\section*{Problem 1: Separating the spin}

\textbf{Lecturer.} Take one electron of mass $m$ with a real, local potential energy $V(\mathbf r)$ and no vector potential. Let $c$ be the speed of light and set $\hbar=1$, so that $\mathbf p=-i\nabla$ and $\mathbf L=\mathbf r\times\mathbf p$. The Pauli matrices obey $\sigma_u\sigma_v=\delta_{uv}+i\epsilon_{uvw}\sigma_w$, with repeated Cartesian indices summed. Split
\begin{equation}
W=(\boldsymbol\sigma\cdot\mathbf p)\,V\,(\boldsymbol\sigma\cdot\mathbf p)
\end{equation}
into a spin-free and a spin-dependent part. Give the second for a central potential and in momentum space.

\subsection*{Solution}

\textbf{Student.} I expect no spin-dependent part. The product rule gives $(\boldsymbol\sigma\cdot\mathbf p)^2=p^2$, because $\mathbf p\times\mathbf p=0$.

\textbf{Lecturer.} Here $V$ stands between the momenta. It commutes with the Pauli matrices, so $W=\sigma_u\sigma_v\,p_uVp_v$, and the same rule gives
\begin{equation}\label{eq:split}
W=W_{\rm sf}+W_{\rm so},\qquad
W_{\rm sf}=\mathbf p\cdot V\mathbf p,\qquad
W_{\rm so}=i\boldsymbol\sigma\cdot(\mathbf pV\times\mathbf p).
\end{equation}
Nothing has been expanded: this is an operator identity. Since $p_uV=Vp_u-i\,\partial_uV$, your argument removes the term $V\,\mathbf p\times\mathbf p$ and leaves $W_{\rm so}=\boldsymbol\sigma\cdot(\nabla V\times\mathbf p)$. For a central potential $\nabla V=(V'/r)\,\mathbf r$, so
\begin{equation}\label{eq:central}
W_{\rm so}=\frac{V'(r)}{r}\,\boldsymbol\sigma\cdot\mathbf L .
\end{equation}
Squaring the total angular momentum $\mathbf L+\boldsymbol\sigma/2$ shows that $\boldsymbol\sigma\cdot\mathbf L$ has the eigenvalues $\lambda=j(j+1)-\ell(\ell+1)-3/4$. For a p orbital, $\lambda=1$ at $j=3/2$ and $\lambda=-2$ at $j=1/2$.

\textbf{Student.} In momentum space the momenta are numbers. Why does the cross product survive there?

\textbf{Lecturer.} Because the two momenta differ. With plane waves normalized to a delta function,
\begin{equation}
\langle\mathbf p|V|\mathbf p'\rangle=\tilde V(\mathbf p-\mathbf p')
=\frac{1}{(2\pi)^3}\int V(\mathbf r)\,e^{-i(\mathbf p-\mathbf p')\cdot\mathbf r}\,d^3r .
\end{equation}
The left momentum operator in $W$ gives $\mathbf p$ and the right one gives $\mathbf p'$. Hence
\begin{equation}\label{eq:wkernel}
\langle\mathbf p|W_{\rm so}|\mathbf p'\rangle
=i\,\tilde V(\mathbf p-\mathbf p')\,\boldsymbol\sigma\cdot(\mathbf p\times\mathbf p').
\end{equation}

\section*{Problem 2: The Pauli operator and its collapse}

\textbf{Lecturer.} With the energy $\varepsilon$ measured from $mc^2$, the Dirac equation for the upper and lower two-spinors $\varphi$ and $\chi$ is
\begin{equation}\label{eq:dirac}
H\begin{pmatrix}\varphi\\ \chi\end{pmatrix}
=\varepsilon\begin{pmatrix}\varphi\\ \chi\end{pmatrix},\qquad
H=\begin{pmatrix}V&c\,\boldsymbol\sigma\cdot\mathbf p\\ c\,\boldsymbol\sigma\cdot\mathbf p&V-2mc^2\end{pmatrix}.
\end{equation}
Find the spin-orbit operator at order $c^{-2}$. Then add it to the Schr\"odinger Hamiltonian and decide whether the sum is bounded below for a point nucleus of charge number $Z$. Write $V=-\zeta/r$, where $\zeta=Z\alpha c$ and $\alpha$ is the fine-structure constant.

\subsection*{Solution}

\textbf{Student.} The second row gives $\chi=(2mc^2+\varepsilon-V)^{-1}c\,\boldsymbol\sigma\cdot\mathbf p\,\varphi$. I insert this in the first row and expand the inverse as a geometric series. With $T=p^2/2m$,
\begin{equation}
\left[T+V+\frac{W-\varepsilon p^2}{4m^2c^2}+\dots\right]\varphi=\varepsilon\varphi .
\end{equation}
At this order the squared norm of $\chi$ is $\langle p^2\rangle/4m^2c^2$, so renormalizing $\varphi$ adds no spin dependence. The Pauli spin-orbit operator is therefore
\begin{equation}\label{eq:pauli}
h_{\rm so}^{\rm P}=\frac{W_{\rm so}}{4m^2c^2}.
\end{equation}
Why should I look any further?

\textbf{Lecturer.} Your series requires $|\varepsilon-V|<2mc^2$, which fails near the nucleus. To see the consequence, take a $j=1/2$ p orbital with the normalized radial function
\begin{equation}\label{eq:slater}
f_a(r)=\sqrt{\frac{(2a)^5}{24}}\;r\,e^{-ar},\qquad a>0 .
\end{equation}
The integral $\int_0^\infty r^ne^{-br}dr=n!/b^{n+1}$ gives $\langle p^2\rangle=a^2$, $\langle r^{-1}\rangle=a/2$ and $\langle r^{-3}\rangle=a^3/3$. With $V'/r=\zeta/r^3$ and $\lambda=-2$,
\begin{equation}\label{eq:collapse}
\langle T+V+h_{\rm so}^{\rm P}\rangle=\frac{a^2}{2m}-\frac{\zeta a}{2}-\frac{\zeta a^3}{6m^2c^2}.
\end{equation}
This tends to $-\infty$ as $a$ grows. The Pauli operator has a finite expectation value in each such orbital, but minimizing the energy drives the orbital into the nucleus.

\section*{Problem 3: The free-particle transformation}

\textbf{Lecturer.} We now avoid expanding in $1/c$. Define the functions of momentum
\begin{equation}\label{eq:AK}
E_p=\sqrt{m^2c^4+c^2p^2},\qquad
A_p=\sqrt{\frac{E_p+mc^2}{2E_p}},\qquad
K_p=\frac{c}{E_p+mc^2},
\end{equation}
and write $E$, $A$, $K$ for the corresponding operators. Show that
\begin{equation}
U=A\begin{pmatrix}1&K\,\boldsymbol\sigma\cdot\mathbf p\\ -K\,\boldsymbol\sigma\cdot\mathbf p&1\end{pmatrix}
\end{equation}
is unitary and makes $H$ block diagonal when $V=0$. Then restore $V$ and find the spin-dependent part of the upper left block of $UHU^\dagger$.

\subsection*{Solution}

\textbf{Student.} From $c^2p^2=(E-mc^2)(E+mc^2)$ I get
\begin{equation}\label{eq:ident}
K^2p^2=\frac{E-mc^2}{E+mc^2},\qquad
A^2(1+K^2p^2)=1,\qquad
K^2p^2+2mcK=1 .
\end{equation}
The entries of $U$ commute with one another, so the second relation gives $UU^\dagger=U^\dagger U=1$. For $V=0$ the off-diagonal blocks of $UHU^\dagger$ are $cA^2\,\boldsymbol\sigma\cdot\mathbf p\,(1-K^2p^2-2mcK)$, which vanish by the third. The upper left block is
\begin{equation}
2cA^2Kp^2(1-mcK)=cKp^2=E-mc^2 .
\end{equation}
But $V$ does not commute with $\mathbf p$. It will couple the blocks again.

\textbf{Lecturer.} It does: the lower left block becomes $A\,[V,K\boldsymbol\sigma\cdot\mathbf p]\,A$. That coupling is linear in $V$, and it must act twice to lead from the upper block back to itself, so it contributes from second order in $V$. Dropping it defines the first-order Douglas--Kroll--Hess (DKH) Hamiltonian, the upper left block
\begin{equation}\label{eq:dkh}
h^{\rm DKH}=E-mc^2+AVA+AK\,W\,KA .
\end{equation}
Neither $A$ nor $K$ contains spin. Equation \eqref{eq:split} therefore separates this Hamiltonian into a spin-free part, with $W_{\rm sf}$ in place of $W$, and $h_{\rm so}^{\rm DKH}=AK\,W_{\rm so}\,KA$. By \eqref{eq:wkernel} the kernel of the latter is
\begin{equation}\label{eq:kernel}
\langle\mathbf p|h_{\rm so}^{\rm DKH}|\mathbf p'\rangle
=i\,A_pK_p\,\tilde V(\mathbf p-\mathbf p')\,\boldsymbol\sigma\cdot(\mathbf p\times\mathbf p')\,K_{p'}A_{p'} .
\end{equation}

\section*{Problem 4: Kinematic damping}

\textbf{Lecturer.} Show that \eqref{eq:kernel} reduces to the Pauli kernel at small momenta and is no more singular than $\tilde V$. Find a condition on $Z$ that excludes the collapse of Problem 2.

\subsection*{Solution}

\textbf{Student.} I factor out the Pauli operator:
\begin{equation}\label{eq:damp}
h_{\rm so}^{\rm DKH}=D\,h_{\rm so}^{\rm P}\,D,\qquad
D(p)=2mc\,A_pK_p=mc^2\sqrt{\frac{2}{E_p(E_p+mc^2)}} .
\end{equation}
The damping factor $D$ falls monotonically from $D(0)=1$. With $x=p/mc$ its limits are
\begin{equation}
D=1-\tfrac38x^2+O(x^4)\quad(x\ll1),\qquad
D\simeq\frac{\sqrt2}{x}\quad(x\gg1).
\end{equation}
The Pauli kernel returns when both $p$ and $p'$ are much smaller than $mc$. Still, the cross product grows with both momenta. Is a decay as slow as $1/p$ enough?

\textbf{Lecturer.} Each momentum comes with its own factor $K$. The first relation in \eqref{eq:ident} gives $K_pp<1$, and including $A_p$,
\begin{equation}
A_pK_pp=\sqrt{\frac{E_p-mc^2}{2E_p}}<\frac1{\sqrt2}.
\end{equation}
The spin matrix $\boldsymbol\sigma\cdot(\mathbf p\times\mathbf p')$ has operator norm $|\mathbf p\times\mathbf p'|\le pp'$. Thus, for all momenta,
\begin{equation}\label{eq:bound}
\big\|\langle\mathbf p|h_{\rm so}^{\rm DKH}|\mathbf p'\rangle\big\|
\le\tfrac12\,\big|\tilde V(\mathbf p-\mathbf p')\big| .
\end{equation}

The plot below shows the factor $A_pK_pp$ that each momentum contributes to the DKH kernel, together with its Pauli counterpart $p/2mc$, against $x=p/mc$; their ratio is $D$. The two agree for $x\ll1$ and part near $p=mc$, where $D=0.77$. Beyond that the Pauli factor keeps growing, while the DKH factor levels off below $1/\sqrt2$, whose square is the $1/2$ in \eqref{eq:bound}.

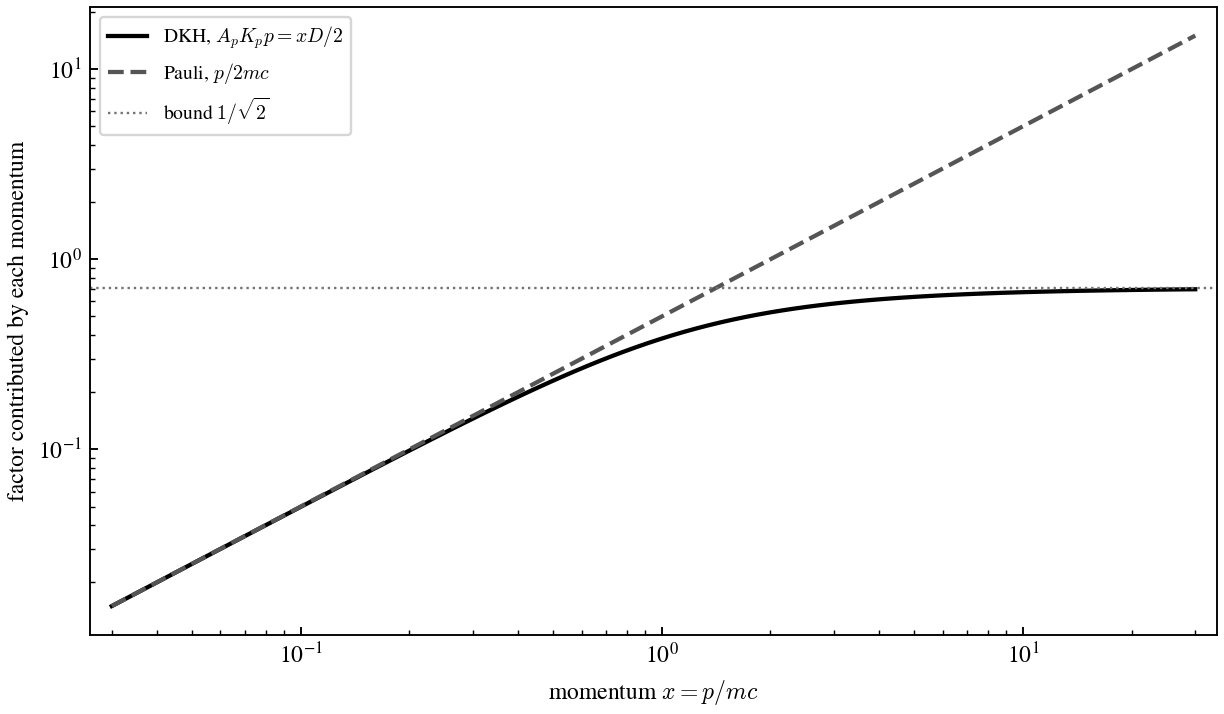

\textbf{Student.} That bounds a kernel, and the collapse concerned an energy. Besides, the kinetic energy now grows like $cp$ instead of $p^2$, so it resists less.

\textbf{Lecturer.} Then we bound the energy. For the point nucleus $\tilde V=-\zeta/(2\pi^2|\mathbf p-\mathbf p'|^2)$, so $|\tilde V|$ is the kernel of $\zeta/r$. Given a normalized spinor with finite $\langle p\rangle$, let $g(\mathbf p)$ be its length at each momentum. This scalar function has the same norm and the same $\langle p\rangle$. Kato's inequality, $\langle r^{-1}\rangle\le(\pi/2)\langle p\rangle$ in three dimensions, applied to $g$ gives
\begin{equation}
\big|\langle h_{\rm so}^{\rm DKH}\rangle\big|
\le\frac12\iint g(\mathbf p)\,|\tilde V|\,g(\mathbf p')\,d^3p\,d^3p'
\le\frac{\pi\zeta}{4}\langle p\rangle .
\end{equation}
For the orbital \eqref{eq:slater} this grows like $a$, in place of the $a^3$ in \eqref{eq:collapse}.

Now treat both potential terms of \eqref{eq:dkh} together. Their kernel has norm at most $|\tilde V|\,(A_pA_{p'}+A_pK_pp\,A_{p'}K_{p'}p')$. By \eqref{eq:ident} the bracket is the scalar product of two unit vectors, so it cannot exceed one. The same argument, with $E_p\ge cp$, yields
\begin{equation}\label{eq:stable}
\langle h^{\rm DKH}\rangle\ge-mc^2+c\left(1-\frac{\pi}{2}Z\alpha\right)\langle p\rangle .
\end{equation}
Hence $Z\alpha\le2/\pi$ is sufficient for a lower bound. The proof also covers any potential whose $|\tilde V|$ does not exceed the Coulomb one.

\section*{Problem 5: Decoupling with the potential included}

\textbf{Lecturer.} Put $\chi=\boldsymbol\sigma\cdot\mathbf p\,\eta/2mc$. Expand $\varphi$ and $\eta$ in the same $N$ orthonormal functions, products of spatial orbitals with both spin states. Construct an $N\times N$ Hamiltonian that has the $N$ highest eigenvalues of the resulting Dirac matrix, which we take as the electronic ones. Extract its spin-orbit operator and relate it to \eqref{eq:kernel}.

\subsection*{Solution}

\textbf{Student.} I multiply the second row of \eqref{eq:dirac} by $\boldsymbol\sigma\cdot\mathbf p/2mc$. With $V$, $T$, $W$ now denoting matrices, and $\mathbf u$, $\mathbf v$ the coefficients of $\varphi$, $\eta$,
\begin{equation}\label{eq:matrix}
\begin{pmatrix}V&T\\ T&\dfrac{W}{4m^2c^2}-T\end{pmatrix}
\begin{pmatrix}\mathbf u\\ \mathbf v\end{pmatrix}
=\varepsilon
\begin{pmatrix}1&0\\ 0&\dfrac{T}{2mc^2}\end{pmatrix}
\begin{pmatrix}\mathbf u\\ \mathbf v\end{pmatrix}.
\end{equation}
All the spin dependence sits in $W$. But the relation between $\mathbf v$ and $\mathbf u$ depends on $\varepsilon$. How can one matrix serve for every state?

\textbf{Lecturer.} Collect the $N$ electronic solutions as the columns of square matrices $C_u$ and $C_v$, and assume that $C_u$ is invertible. Then $X=C_vC_u^{-1}$ gives $\mathbf v=X\mathbf u$ for each of them. Define
\begin{equation}
R=\left(1+\frac{X^\dagger TX}{2mc^2}\right)^{-1/2},\qquad
Y=\begin{pmatrix}R\\ XR\end{pmatrix}.
\end{equation}
The columns of $Y$ span the electronic solutions and are orthonormal in the metric on the right of \eqref{eq:matrix}. Projecting on them therefore preserves the $N$ eigenvalues and gives the exact two-component (X2C) Hamiltonian
\begin{equation}\label{eq:x2c}
h^{\rm X2C}=R^\dagger\left[V+TX+X^\dagger T-X^\dagger TX
+\frac{X^\dagger(W_{\rm sf}+W_{\rm so})X}{4m^2c^2}\right]R .
\end{equation}
The term containing $W_{\rm so}$ is
\begin{equation}\label{eq:x2cso}
h_{\rm so}^{\rm X2C}=\frac{R^\dagger X^\dagger\,W_{\rm so}\,XR}{4m^2c^2}.
\end{equation}

\textbf{Student.} That is no clean separation. You found $X$ from an equation containing $W_{\rm so}$, so the other terms depend on spin as well.

\textbf{Lecturer.} They do. To separate the spin, solve \eqref{eq:matrix} with $W_{\rm sf}$ alone, and call the resulting matrices $X_0$, $R_0$, $Y_0$. They define a spin-free X2C Hamiltonian, whose normalized eigenvectors $\mathbf y$ correspond to the solutions $Y_0\mathbf y$. Restoring $W_{\rm so}$ changes the lower right block of \eqref{eq:matrix} and leaves the metric alone. The first-order perturbation matrix between two degenerate solutions is thus $\mathbf y^\dagger h_{\rm so}^{\rm X2C}\mathbf y'$, with $X_0$ and $R_0$ in \eqref{eq:x2cso}. This version gives the level shifts to first order in $W_{\rm so}$, with no expansion in the spin-free potential.

\textbf{Student.} And where has the damping gone?

\textbf{Lecturer.} It is in $XR$. Set $V=0$ and work in the eigenbasis of the matrix $p^2=2mT$. Then $\varepsilon=E-mc^2$, and the second row of \eqref{eq:matrix} reads $\mathbf u=(1+\varepsilon/2mc^2)\mathbf v$. Therefore
\begin{equation}
X=\frac{2mc^2}{E+mc^2}=2mcK,\qquad R=(1+K^2p^2)^{-1/2}=A,\qquad XR=D .
\end{equation}
With these free-particle matrices, \eqref{eq:x2cso} becomes the DKH operator \eqref{eq:damp}.

\section*{Problem 6: The 5p splitting of a model iodine atom}

\textbf{Lecturer.} Use atomic units: $m=1$, $c=1/\alpha$, lengths in bohr and energies in hartree. Model iodine, $Z=53$, as independent electrons in the fixed potential
\begin{equation}\label{eq:model}
V(r)=-\sum_{k=0}^{2}q_k\,\frac{e^{-\mu_kr}}{r}.
\end{equation}
Take $q_0=1$ and $\mu_0=0$, with the assumed screening parameters $q_1=25$, $\mu_1=1.5$ and $\mu_2=7$. Set $q_2=Z-1-q_1=27$, so that $V$ approaches $-Z/r$ at the nucleus and $-1/r$ far away. Occupy closed shells and put five electrons in 5p, the fourth p level.

As radial basis take the functions \eqref{eq:slater} with the assumed exponents $a_s=0.8\times1.6^{\,s}$, $s=0,\dots,15$. Find $\Delta=\varepsilon_{3/2}-\varepsilon_{1/2}$ with the three spin-orbit operators, and order the atomic levels. The results belong to this model potential and this basis.

\subsection*{Solution}

\textbf{Student.} First I check stability. Term $k$ of \eqref{eq:model} has the kernel $-q_k/[2\pi^2(|\mathbf p-\mathbf p'|^2+\mu_k^2)]$. The $q_k$ are positive and sum to $Z$, so $|\tilde V|$ is bounded by the Coulomb kernel. Since $Z\alpha=0.387$ is below $2/\pi$, the bound \eqref{eq:stable} excludes a collapse of the DKH Hamiltonian.

For p orbitals with radial functions $f_s$ and $f_t$, integration by parts gives
\begin{equation}
(W_{\rm sf})_{st}=\int_0^\infty V\left(f_s'f_t'+\frac{2f_sf_t}{r^2}\right)r^2dr ,
\end{equation}
and the same integral without $V$ gives $2T_{st}$. By \eqref{eq:central}, $W_{\rm so}=\lambda\xi$, where $\xi$ is the radial matrix of $V'/r$. Write $b=a_s+a_t$, $b_k=b+\mu_k$ and $n_{st}=(4a_sa_t)^{5/2}/24$. The overlap $S$ and the other matrices are
\begin{align}
S_{st}&=\frac{24\,n_{st}}{b^5},\qquad T_{st}=\frac{a_sa_t}{2}S_{st},\qquad
V_{st}=-n_{st}\sum_k\frac{6q_k}{b_k^4},\\
(W_{\rm sf})_{st}&=-n_{st}\sum_kq_k\left(\frac{3}{b_k^2}-\frac{2b}{b_k^3}+\frac{6a_sa_t}{b_k^4}\right),\\
\xi_{st}&=n_{st}\sum_kq_k\left(\frac1{b_k^2}+\frac{2\mu_k}{b_k^3}\right).
\end{align}
Multiplying each matrix on both sides by $S^{-1/2}$ takes it to an orthonormal basis. There I evaluate $E$, $A$ and $K$ as functions of the matrix $2T$. Can we test these matrices before relying on them?

\textbf{Lecturer.} Switch off the screening, $\mu_k=0$, and solve \eqref{eq:matrix} for $\lambda=1$ and $\lambda=-2$. The lowest p pair is split by 394.4 eV. The Dirac energies of a point charge give for the 2p pair
\begin{equation}
c^2\left[\sqrt{1-\frac{(Z\alpha)^2}{4}}-\sqrt{\frac{1+\sqrt{1-(Z\alpha)^2}}{2}}\,\right],
\end{equation}
which is 394.4 eV.

Now restore the screening. The fourth eigenvalue of the Schr\"odinger matrix $T+V$ is $-0.464$ hartree. The two values of $\lambda$ differ by 3, so to first order in $W_{\rm so}$
\begin{equation}\label{eq:delta}
\Delta=\frac{3}{4c^2}\,\mathbf y^\dagger G^\dagger\xi\,G\,\mathbf y ,
\end{equation}
where $\mathbf y$ is the normalized spin-free 5p vector. The matrix $G$ is $1$ for Pauli, $D$ for DKH and $X_0R_0$ for X2C. Equivalently, $\Delta$ is three times the slope of the level with respect to $\lambda$ at $\lambda=0$. The first four rows below follow from \eqref{eq:delta}. The fifth is the difference of the eigenvalues of \eqref{eq:matrix}, and hence of \eqref{eq:x2c}, at $\lambda=1$ and $\lambda=-2$.

\begin{center}
\begin{tabular}{clll}
\hline
Row & Operator & Orbital & $\Delta$ (eV)\\
\hline
1 & Pauli & Schr\"odinger & 1.478\\
2 & DKH & Schr\"odinger & 1.289\\
3 & DKH & spin-free DKH & 1.718\\
4 & X2C with $X_0$, $R_0$ & spin-free X2C & 1.724\\
5 & full X2C & separate for each $j$ & 1.784\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} Row 2 looks wrong. The root-mean-square momentum of the Schr\"odinger orbital is $0.021\,mc$, and at that momentum $1-D^2$ is 0.033\,\%. Yet row 2 lies 13\,\% below row 1.

\textbf{Lecturer.} Your estimate weights the momenta with their probability. The splitting weights them with the kernel \eqref{eq:wkernel}, whose factor $\mathbf p\times\mathbf p'$ favors the large momenta at which $D$ departs from one. In position space the same weight is $V'/r$, which grows like $Z/r^3$ at the nucleus. A small mean momentum is therefore not sufficient for replacing $D$ by one.

\textbf{Student.} Then the damping goes the wrong way. It lowers the splitting, while row 5 is 21\,\% above the Pauli value.

\textbf{Lecturer.} Row 2 transforms the spin-orbit operator and keeps the Schr\"odinger orbital. The transformation also changes the spin-free Hamiltonian, as \eqref{eq:dkh} shows. Using its eigenvector with the same damped operator raises the splitting by 33\,\%, which gives row 3. Row 4 replaces the free-particle $X$ and $R$ by those of the spin-free potential. Row 5 adds the higher orders in $W_{\rm so}$; the ratio of row 4 to row 5 is 0.966.

\textbf{Student.} These are still one-electron levels, and the atom has five 5p electrons.

\textbf{Lecturer.} They form a filled shell with one hole. The filled shell has zero angular momentum, so a hole in level $j$ gives total angular momentum $J=j$. For independent electrons its energy is $\mathcal E_J=\mathcal E_{\rm filled}-\varepsilon_j$, and
\begin{equation}
\mathcal E_{1/2}-\mathcal E_{3/2}=\varepsilon_{3/2}-\varepsilon_{1/2}=\Delta>0 .
\end{equation}
The model iodine atom has a ${}^2P_{3/2}$ ground level. Its ${}^2P_{1/2}$ level lies higher by 1.72 eV with the DKH spin-orbit operator and by 1.72 eV with the X2C one, each taken to first order in its own spin-free orbital, and by 1.78 eV with the full X2C Hamiltonian.